# How wide is the zone where acid and quencher neutralise each other?

At a feature edge in a chemically amplified resist, acid diffuses from the exposed side and quencher from the dark side. They neutralise each other in a zone of finite width. This tutorial derives that width twice and applies it to a grating edge exposed at 193 nm in a model resist with a low-diffusion sulfonic acid.

## Model and conventions

Let $h(x,t)$ and $q(x,t)$ be the number densities of acid and quencher. Both diffuse with the same constant diffusivity $D$, and each neutralisation event removes one of each at the rate $khq$ per volume:

$$h_t = D h_{xx} - khq,\qquad q_t = D q_{xx} - khq .$$

Subscripts denote derivatives. Subtracting the equations removes the reaction term, so $u=h-q$ obeys

$$u_t = D u_{xx}.$$

The front $x_f(t)$ is the point where $u=0$, that is, $h=q$. Acid is in excess to its left and quencher to its right. The local gradient is the positive number $g=-u_x(x_f,t)$.

Two lengths need separate names:

- $w=[D/(kg)]^{1/3}$ is the width scale.
- $\sigma$ is the root-mean-square width of the reaction zone, defined by
$$\sigma^2=\frac{\int X^2\,khq\,dX}{\int khq\,dX},\qquad X=x-x_f .$$

The task is to show that $\sigma$ equals $w$ times a number of order one.

### Gradient of a spreading step

Start with acid density $h_0$ for $x<0$ and quencher density $q_0$ for $x>0$, without overlap. The diffusion equation then gives

$$u=\frac{h_0-q_0}{2}-\frac{h_0+q_0}{2}\,\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

The condition $u=0$ fixes $x_f=2\eta\sqrt{Dt}$, where $\operatorname{erf}\eta=(h_0-q_0)/(h_0+q_0)$. The number $\eta$ does not depend on time. Differentiation at the front gives

$$g(t)=\frac{h_0+q_0}{2\sqrt{\pi Dt}}\,e^{-\eta^2}\propto t^{-1/2}.$$

### The local problem

When the zone is quasi-steady and $u$ is linear across it, the densities satisfy

$$D h''=D q''=khq,\qquad h-q=-gX,$$

with $h,q\ge 0$, $h\to0$ as $X\to+\infty$ and $q\to0$ as $X\to-\infty$. Primes denote derivatives with respect to $X$. Both routes use two properties of this problem.

**Symmetry.** Suppose there are two solutions, $(h_1,q_1)$ and $(h_2,q_2)$. Their difference $\delta=h_1-h_2=q_1-q_2$ vanishes at both ends and obeys $D\delta''=k(h_1+q_2)\delta$. At a positive maximum of $\delta$ we would have $h_1>0$ and therefore $\delta''>0$, which is impossible at a maximum. Exchanging the two solutions excludes a negative minimum. The solution is therefore unique. Reflecting $X$ and exchanging $h$ with $q$ leaves the problem unchanged, so $h(-X)=q(X)$. Hence $h'(0)=-q'(0)$, and with $h'-q'=-g$ this gives $h'(0)=-g/2$.

**Decay.** For $X\ge X_1>0$ we have $q\ge gX_1$, so $h''\ge\lambda^2h$ with $\lambda^2=kgX_1/D$. The same maximum argument gives $h\le h(X_1)e^{-\lambda(X-X_1)}$. Since $h$ is convex, $|h'|$ has an exponential bound too. All moments used below are finite, and boundary terms at infinity vanish.

## Route 1: rescale the equations

### Steady zone

Measure length in units of $w$ and density in units of $gw$:

$$X=wz,\qquad h=gw\,H(z),\qquad q=gw\,Q(z).$$

The diffusion term becomes $(Dg/w)H''$ and the reaction term becomes $kg^2w^2HQ$. Their coefficients are equal when

$$\frac{Dg}{w}=kg^2w^2\quad\Longrightarrow\quad w^3=\frac{D}{kg}.$$

What remains has no parameter:

$$H''=HQ,\qquad H-Q=-z,\qquad H(+\infty)=0,\quad Q(-\infty)=0.$$

This problem has a solution. To see it, set $S=H+Q$. Since $4HQ=S^2-z^2$ and $Q''=H''$,

$$S''=\tfrac12(S^2-z^2).$$

The functions $z$ and $-z$ both solve this equation, so their maximum $|z|$ is a subsolution. For an upper function take $\bar S=\sqrt{z^2+b^2}$ with $b^3=2$. Then

$$\bar S''=\frac{b^2}{(z^2+b^2)^{3/2}}\le\frac1b=\frac{b^2}{2}=\tfrac12(\bar S^2-z^2),$$

so $\bar S$ is a supersolution. The theorem of sub- and supersolutions, applied on growing intervals, gives a solution with $|z|\le S\le\bar S$. As $\bar S-|z|\to0$ at both ends, the boundary conditions hold. Uniqueness was shown above.

The functions $H$ and $Q$ are therefore fixed once and for all, and

$$\sigma=Cw,\qquad C^2=\frac{\int z^2HQ\,dz}{\int HQ\,dz}.$$

The number $C$ contains none of $D$, $k$ and $g$. This is the width law.

### Spreading step

Now keep the time derivative. Put $x=x_f(t)+w(t)z$ and $h=g(t)w(t)H(z,t)$, with $g\propto t^{-1/2}$. The definition of $w$ gives $w\propto t^{1/6}$, so $gw\propto t^{-1/3}$. The front speed is $\dot x_f=\eta\sqrt{D/t}$. Multiplying the acid equation by $w/(Dg)$ gives

$$\varepsilon^2\left(tH_t-\tfrac13H-\tfrac16zH_z\right)-\varepsilon\eta H_z=H_{zz}-HQ,\qquad \varepsilon=\frac{w}{\sqrt{Dt}} .$$

Expanding $u$ about the front gives

$$H-Q=-z+\tfrac12\varepsilon\eta z^2+O(\varepsilon^2).$$

Since $\varepsilon\propto t^{-1/3}$, both equations tend to the steady problem at fixed $z$ as $t$ grows, provided $H$, its $z$-derivatives and $tH_t$ stay bounded. The width then follows from the gradient of the step:

$$w(t)=\left[\frac{2\sqrt{\pi}\,e^{\eta^2}D^{3/2}}{k(h_0+q_0)}\right]^{1/3}t^{1/6},\qquad \sigma(t)\simeq Cw(t).$$

The sign $\simeq$ means that the ratio of the two sides tends to 1.

## Route 2: bound the width with integral balances

This route does not rescale the equations. It traps $\sigma$ between two multiples of $[D/(kg)]^{1/3}$ by means of fluxes and moments.

By symmetry the half $X>0$ is enough. There acid is the minority species. Write $m(X)=h(X)$, so that $q=m+gX$ and

$$Dm''=km(m+gX),\qquad m'(0)=-\frac g2,\qquad m(\infty)=0.$$

The function $m$ is non-negative, convex and decreasing. Let $m_0=m(0)$ and $M=\int_0^\infty m\,dX$. Here $m_0>0$, because $m_0=0$ with a negative slope would make $m$ negative.

### Three balances

**Flux.** Integrating the equation over the half-line gives

$$k\int_0^\infty m(m+gX)\,dX=\frac{Dg}{2}.\tag{1}$$

**Second moment.** The reaction rate equals $Dm''$. Two integrations by parts give $\int_0^\infty X^2m''\,dX=2M$, while $\int_0^\infty m''\,dX=g/2$. Hence

$$\sigma^2=\frac{4M}{g}.\tag{2}$$

**Product with the slope.** Multiply the equation by $m'$ and integrate. The left side is $-Dm'(0)^2/2=-Dg^2/8$. On the right, $\int_0^\infty m^2m'\,dX=-m_0^3/3$ and $\int_0^\infty Xmm'\,dX=-\tfrac12\int_0^\infty m^2\,dX$. Therefore

$$\frac{Dg^2}{8}=k\left[\frac{m_0^3}{3}+\frac g2\int_0^\infty m^2\,dX\right].\tag{3}$$

One geometric fact links $m_0$ to $M$. A convex curve lies above its tangent, so $m\ge m_0-gX/2$. The triangle under this tangent has base $2m_0/g$ and area $m_0^2/g$. Thus

$$m_0^2\le gM.\tag{4}$$

### The zone cannot be too narrow

Because $m\le m_0$, we have $\int_0^\infty m^2\,dX\le m_0M$. Insert this and (4) into (3):

$$\frac{Dg^2}{8}\le k\left(\frac13+\frac12\right)(gM)^{3/2}=\frac{5k}{6}\left(\frac{g\sigma}{2}\right)^3 .$$

The last step uses (2) in the form $gM=(g\sigma/2)^2$. Solving for $\sigma$ gives

$$\sigma^3\ge\frac65\,\frac{D}{kg}.$$

### The zone cannot be too wide

Drop the non-negative term $m^2$ from (1):

$$\int_0^\infty Xm\,dX\le\frac{D}{2k}.$$

A lower bound on this integral comes from comparing $m$ with a block of height $m_0$ and length $B=M/m_0$, which has the same area. Let $\theta=1$ for $X<B$ and $\theta=0$ beyond. The product $(X-B)(m-m_0\theta)$ is nowhere negative: both factors are non-positive inside the block and non-negative outside it. Integration gives

$$\int_0^\infty Xm\,dX\ge\frac{m_0B^2}{2}=\frac{M^2}{2m_0}\ge\frac{M^{3/2}}{2g^{1/2}}=\frac{g\sigma^3}{16},$$

where the second inequality is (4) and the last equality is (2). Combining the two bounds gives $\sigma^3\le 8D/(kg)$.

### Result

$$\left(\frac65\right)^{1/3}\left[\frac{D}{kg}\right]^{1/3}\le\sigma\le2\left[\frac{D}{kg}\right]^{1/3}.$$

The lower factor is 1.06. The root-mean-square width is thus of order $[D/(kg)]^{1/3}$, with explicit limits on the factor. For a quasi-steady spreading step, $g\propto t^{-1/2}$ makes both limits grow as $t^{1/6}$, and $\sigma$ lies between them.

The balances also limit the density at the front, where $h=q=m_0$. From (4) and (2), $m_0\le g\sigma/2$, and the upper bound on $\sigma$ then gives $m_0\le gw$.

## What each route assumes

**Both routes** assume:

- a continuum description with the mean-field rate $khq$ and one-to-one, irreversible neutralisation;
- equal, constant diffusivities and constant $k$;
- variation along one direction, with no other source or sink of acid or quencher;
- a steady zone with linear $u$ when the width law is stated for a given $g$.

**Route 1** obtains the steady, linear problem of the spreading step from the full equations as $\varepsilon\to0$. For this it assumes that the scaled profile and the derivatives named above stay bounded. It uses the theorem of sub- and supersolutions for existence. It gives the proportionality $\sigma=Cw$ but leaves $C$ undetermined.

**Route 2** takes the quasi-steady local problem as its premise, also while the step spreads. It uses the sign, convexity, symmetry and decay of the solution, and no scaled variables. It gives limits on the width instead of its exact factor.

## A grating edge exposed at 193 nm

Consider a line-space grating of period $P=$ 100 nm, baked for 90 s. The model resist has these assumed parameters:

- diffusivity $D=$ 1 nm²/s for acid and quencher;
- neutralisation constant $k=$ 20 nm³/s;
- density scale $a=$ 0.08 nm⁻³.

Two initial profiles are compared.

**Step edge.** Let $h_0=q_0=a$, so $\eta=0$ and the front stays in place. Then $g=a/\sqrt{\pi Dt}$. In a grating with equal lines and spaces, the neighbouring edges multiply this gradient by

$$1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2P^2/(16Dt)} .$$

The terms alternate in sign and decrease in size, so the relative change is below $2e^{-P^2/(16Dt)}=$ 0.00193 at the end of the bake. The table leaves it out.

**Sinusoidal edge.** Let exposure create the acid density $a(1+\cos\kappa x)$ with $\kappa=2\pi/P$, in a resist with uniform quencher density $a$. Then

$$u=a\cos(\kappa x)\,e^{-\kappa^2Dt},\qquad g=\kappa a\,e^{-\kappa^2Dt},$$

with a fixed front at $x=P/4$. The width scale is

$$w=\left[\frac{D}{k\kappa a}\right]^{1/3}e^{\kappa^2Dt/3}.$$

The law $w=[D/(kg)]^{1/3}$ is the same, but the growth is exponential: the power $t^{1/6}$ belongs to the spreading step.

| Bake time (s) | $w$, step edge (nm) | $w$, sinusoidal edge (nm) |
|---|---|---|
| 30 | 1.82 | 2.24 |
| 60 | 2.05 | 2.33 |
| 90 | 2.19 | 2.42 |

From the first row to the last, $w$ grows by a factor of 1.20 for the step and 1.08 for the sinusoid.

Bake time is varied in the plot of $w$ for both edges, with $D=$ 1 nm²/s, $k=$ 20 nm³/s, $a=$ 0.08 nm⁻³ and $P=$ 100 nm held fixed. The step-edge curve climbs steeply at first and then flattens, while the sinusoidal-edge curve rises almost evenly. The sinusoidal edge has the larger $w$ throughout, but the gap narrows as the bake proceeds.

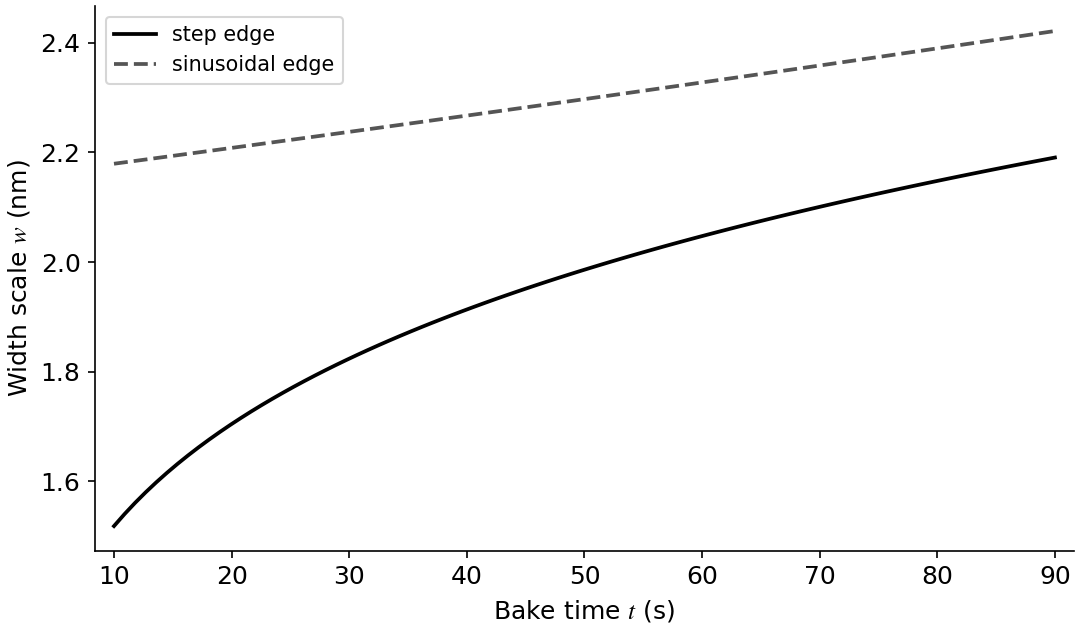

The quasi-steady premise can be checked with the same numbers. For the step with $\eta=0$, the time terms carry the factor $\varepsilon^2$, which is 0.0533 at the end of the bake. For the sinusoid, $gw\propto e^{-2\kappa^2Dt/3}$, so the time terms of a settled profile carry the factor $(\kappa w)^2$. The departure of $u$ from a straight line has the same order, because $H-Q=-\sin(\kappa wz)/(\kappa w)$. This factor is 0.0231.

For the sinusoidal edge at the end of the bake, Route 2 places the root-mean-square width between 2.57 nm and 4.84 nm. The acid density at the front is at most $gw$, which is 0.107 of $a$.

The cube root sets the leverage of each parameter. At fixed $D$ and $g$, halving the width takes an eightfold $k$. At fixed $D$ and $k$, it takes an eightfold gradient.